Disguised reaction order and activation energy under partial transport control

A surface reaction of order n and activation energy E, fed through a gas film with linear mass transfer, shows the observed order n(1 + φ)/(1 + nφ) and, if the transfer coefficient and the feed concentration do not change with temperature, the observed activation energy E/(1 + nφ). Here φ is the concentration drop across the film divided by the concentration at the surface. Both results follow from one differential balance.

1. Premises and conventions

One precursor limits the growth, and the reactor is in steady state. Its concentration is c₀ at the outer edge of the gas film and cₛ at the surface, both counted in molecules per volume. R is the number of precursor molecules consumed per surface area and time.

(a) Transport. The film delivers the flux

   R = h (c₀ − cₛ),   (1)

where the transfer coefficient h > 0 does not depend on c₀ or cₛ.

(b) Surface reaction. The surface consumes the flux

   R = k cₛⁿ,   n > 0,   (2)

where the rate constant k > 0 depends on temperature alone. The reverse reaction is left out. In steady state no precursor accumulates at the surface, so the two fluxes are equal.

(c) Temperature dependence. With β = 1/(k_B T), where k_B is the Boltzmann constant,

   k = A exp(−βE),   (3)

with constant A > 0 and E > 0.

(d) Growth rate. Each consumed molecule adds a fixed volume of solid. The growth rate is then R times a constant, and its logarithmic derivatives are those of R.

The observed order m and the observed activation energy E_obs are the local slopes

   m = ∂ ln R/∂ ln c₀   at fixed T and h,
   E_obs = −∂ ln R/∂β   at fixed c₀ and h.

Logarithms are taken of the numerical values in fixed units. A change of units adds a constant to each logarithm and leaves the slopes unchanged.

2. The surface concentration and the ratio φ

Equating (1) and (2) gives the condition F(cₛ) = 0 with

   F(cₛ) = k cₛⁿ − h (c₀ − cₛ).

F is continuous and increasing on the interval from 0 to c₀. Its end values are F(0) = −h c₀ < 0 and F(c₀) = k c₀ⁿ > 0. Hence there is one root, and it lies strictly between 0 and c₀. At the root the derivative F′ = n k cₛⁿ⁻¹ + h is positive, so by the implicit function theorem cₛ is a differentiable function of k, h and c₀.

Define

   φ = (c₀ − cₛ)/cₛ.   (4)

Since 0 < cₛ < c₀, φ is positive. The definition gives two relations used below:

   c₀ − cₛ = φ cₛ,   c₀ = (1 + φ) cₛ.   (5)

With the first of them, (1) becomes R = h φ cₛ. Setting this equal to k cₛⁿ gives φ = k cₛⁿ⁻¹/h. Replacing cₛ by c₀/(1 + φ) then yields

   φ (1 + φ)ⁿ⁻¹ = k c₀ⁿ⁻¹/h.   (6)

This equation determines φ from the rate constant, the transfer coefficient and the feed concentration.

3. The differential balance

Let k, h and c₀ change by small amounts. The logarithm of (2) is ln R = ln k + n ln cₛ, so

   d ln R = d ln k + n d ln cₛ.   (7)

The differential of (1) is

   dR = (c₀ − cₛ) dh + h dc₀ − h dcₛ.

Division by R = h (c₀ − cₛ) gives

   d ln R = d ln h + dc₀/(c₀ − cₛ) − dcₛ/(c₀ − cₛ).

Now write dc₀ = c₀ d ln c₀ and dcₛ = cₛ d ln cₛ. By (5), c₀/(c₀ − cₛ) = (1 + φ)/φ and cₛ/(c₀ − cₛ) = 1/φ. Therefore

   d ln R = d ln h + [(1 + φ)/φ] d ln c₀ − (1/φ) d ln cₛ.

Multiplication by φ and solution for d ln cₛ give

   d ln cₛ = φ d ln h + (1 + φ) d ln c₀ − φ d ln R.   (8)

The last term is the feedback from transport: a faster reaction lowers the concentration that feeds it. Insertion of (8) into (7), with the terms in d ln R collected on the left, gives

   (1 + nφ) d ln R = d ln k + nφ d ln h + n(1 + φ) d ln c₀.   (9)

4. Observed order and observed activation energy

For the order, T and h are fixed, so d ln k = 0 and d ln h = 0. Equation (9) then gives

   m = n(1 + φ)/(1 + nφ).   (10)

For the activation energy, h and c₀ are fixed, so d ln h = 0 and d ln c₀ = 0. Equation (9) gives

   ∂ ln R/∂ ln k = 1/(1 + nφ).

By (3), d ln k/dβ = −E. The chain rule yields

   E_obs = E/(1 + nφ).   (11)

As φ → 0 these become m → n and E_obs → E, the values of the surface reaction. As φ → ∞ they become m → 1 and E_obs → 0, the values of transport with a temperature-independent h.

5. Weights of reaction and transport

Let

   w = 1/(1 + nφ),   1 − w = nφ/(1 + nφ).

Both numbers lie between 0 and 1. By (9), w is the logarithmic sensitivity of R to k, and 1 − w is its logarithmic sensitivity to h. Splitting the numerator of (10) into n and nφ gives

   m = w n + (1 − w) · 1,   E_obs = w E + (1 − w) · 0.   (12)

The observed order is thus the weighted mean of the surface order n and the transport order 1. The observed activation energy is the mean of E and 0 with the same weights.

If n differs from 1 and is known, the first relation in (12) gives w = (m − 1)/(n − 1). The surface activation energy then follows from two measured slopes:

   E = E_obs (n − 1)/(m − 1).

If n = 1, then m = 1 for every φ. The concentration scan carries no information about w, and this quotient becomes 0/0.

A change of h at fixed T and c₀ supplies the missing information. Its slope S = ∂ ln R/∂ ln h equals 1 − w, so

   E = E_obs/(1 − S).   (13)

This relation holds for each n > 0 and does not require n to be known.

6. Curvature of the Arrhenius plot

The ratio φ depends on temperature through k, so (11) is a local slope. The logarithmic derivative of (6) at fixed h and c₀ is

   d ln k = [1/φ + (n − 1)/(1 + φ)] dφ = (1 + nφ)/[φ(1 + φ)] dφ.

Hence dφ/d ln k = φ(1 + φ)/(1 + nφ). Differentiating w = 1/(1 + nφ) gives dw/dφ = −n/(1 + nφ)², and therefore

   dw/d ln k = −nφ(1 + φ)/(1 + nφ)³.

With E_obs = wE and d ln k/dβ = −E this becomes

   dE_obs/dβ = E² nφ(1 + φ)/(1 + nφ)³ > 0.   (14)

Since β falls as T rises, the observed activation energy falls with rising temperature. A straight line drawn through two points of the Arrhenius plot gives an average of E_obs over the interval of β between them.

7. Temperature scan at fixed mole fraction

Equation (11) requires a fixed concentration c₀. For an ideal gas of total pressure P and precursor mole fraction x, with the film at the surface temperature T,

   c₀ = xP/(k_B T).   (15)

To keep c₀ fixed at constant P, the mole fraction must therefore be raised in proportion to T.

If x and P are kept fixed instead, c₀ is proportional to 1/T. Let h be proportional to Tˢ with a constant exponent s. Since T is proportional to 1/β,

   −d ln c₀/dβ = −k_B T,   −d ln h/dβ = s k_B T.

Division of (9) by −dβ then gives the slope of this scan:

   E_x = [E + nφ s k_B T − n(1 + φ) k_B T]/(1 + nφ)
       = E_obs + k_B T [s(1 − w) − m].   (16)

Here E_obs, w and m are the values from (10) to (12) at the same T, h and c₀.

8. Illustration: first-order silicon epitaxy from trichlorosilane

The model system is a silicon surface that consumes trichlorosilane in an irreversible first-order reaction, n = 1. Equation (6) reduces to φ = k/h, and (1) with (5) gives

   R = h c₀ φ/(1 + φ) = c₀ k h/(k + h).   (17)

The surface is at 1050 °C, so T = (1050 + 273.15) K = 1323.15 K. The total pressure is 100 kPa and the trichlorosilane mole fraction at the outer edge of the film is 1 %. The assumed parameters are k = 4 cm/s at this temperature, h = 5 cm/s and E = 2 eV. The numbers that follow belong to this model.

Concentrations. Equation (15) gives c₀ = 5.47 × 10¹⁶ cm⁻³. The ratio is φ = k/h = 0.800, and the surface concentration is cₛ = c₀/(1 + φ) = 3.04 × 10¹⁶ cm⁻³.

Observed order. Equation (10) with n = 1 gives m = 1. By (17), doubling c₀ doubles R, although the surface concentration is only 55.6 % of the feed concentration.

Observed activation energy. Equation (11) gives

   E_obs = 2 eV/(1 + 0.800) = 1.11 eV.

A temperature scan tests this value. The temperature is changed by 20 K to either side, with c₀ and h held fixed. By (15) this requires mole fractions of 0.9849 % at the lower and 1.015 % at the upper temperature. Equations (3) and (17) give:

   T = 1303.15 K:   φ = 0.611,   R = 1.038 × 10¹⁷ cm⁻² s⁻¹
   T = 1323.15 K:   φ = 0.800,   R = 1.216 × 10¹⁷ cm⁻² s⁻¹
   T = 1343.15 K:   φ = 1.04,   R = 1.395 × 10¹⁷ cm⁻² s⁻¹

With the outer temperatures T₁ < T₂ and their fluxes R₁ and R₂, the two-point slope is

   k_B ln(R₂/R₁)/(1/T₁ − 1/T₂) = 1.11 eV.

It differs from the local value by 0.1 %.

R is plotted on a logarithmic scale against the reciprocal temperature, with c₀ = 5.47 × 10¹⁶ cm⁻³ and h = 5 cm/s held fixed and E = 2 eV. At low temperature the curve approaches the line k c₀ of the surface reaction alone, and at high temperature it levels off towards the transport limit h c₀. The central temperature of the scan lies in the bend between these limits, where the local slope is smaller than that of the surface reaction.

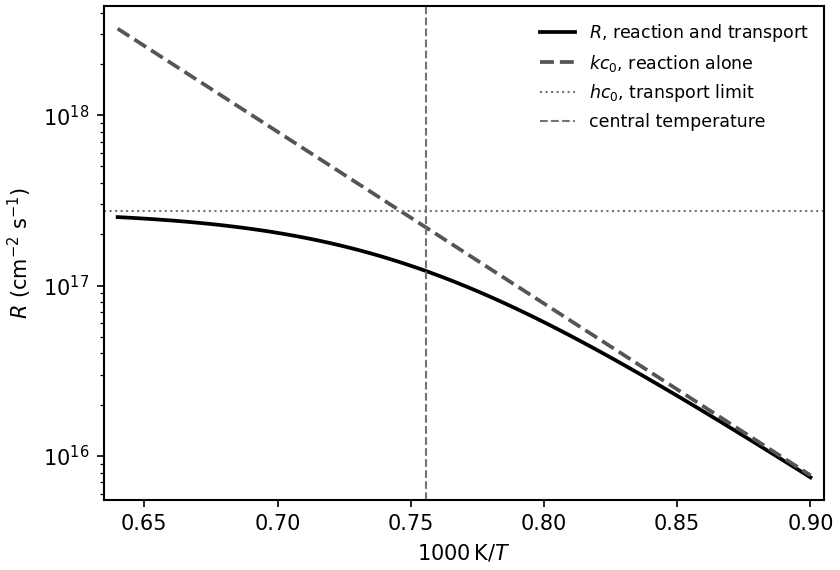

Recovery of the surface activation energy. At the central temperature and fixed c₀, h is first multiplied and then divided by 1.1. The two fluxes from (17) are 1.268 × 10¹⁷ cm⁻² s⁻¹ and 1.165 × 10¹⁷ cm⁻² s⁻¹. The logarithm of their ratio, divided by 2 ln 1.1, gives S = 0.444. Equation (13), applied to the two-point slope, returns E = 2.00 eV, compared with the assumed 2 eV.

Fixed mole fraction. With an assumed exponent s = 0.7, equation (16) gives E_x = 1.03 eV for a scan at constant x and P. The difference from E_obs is −0.0785 eV and comes from the temperature dependence of c₀ and h.

In this model, reading E_obs as the activation energy of the surface reaction would understate E by 0.889 eV, while the concentration scan would return the surface order 1. The response to h reveals the share of transport.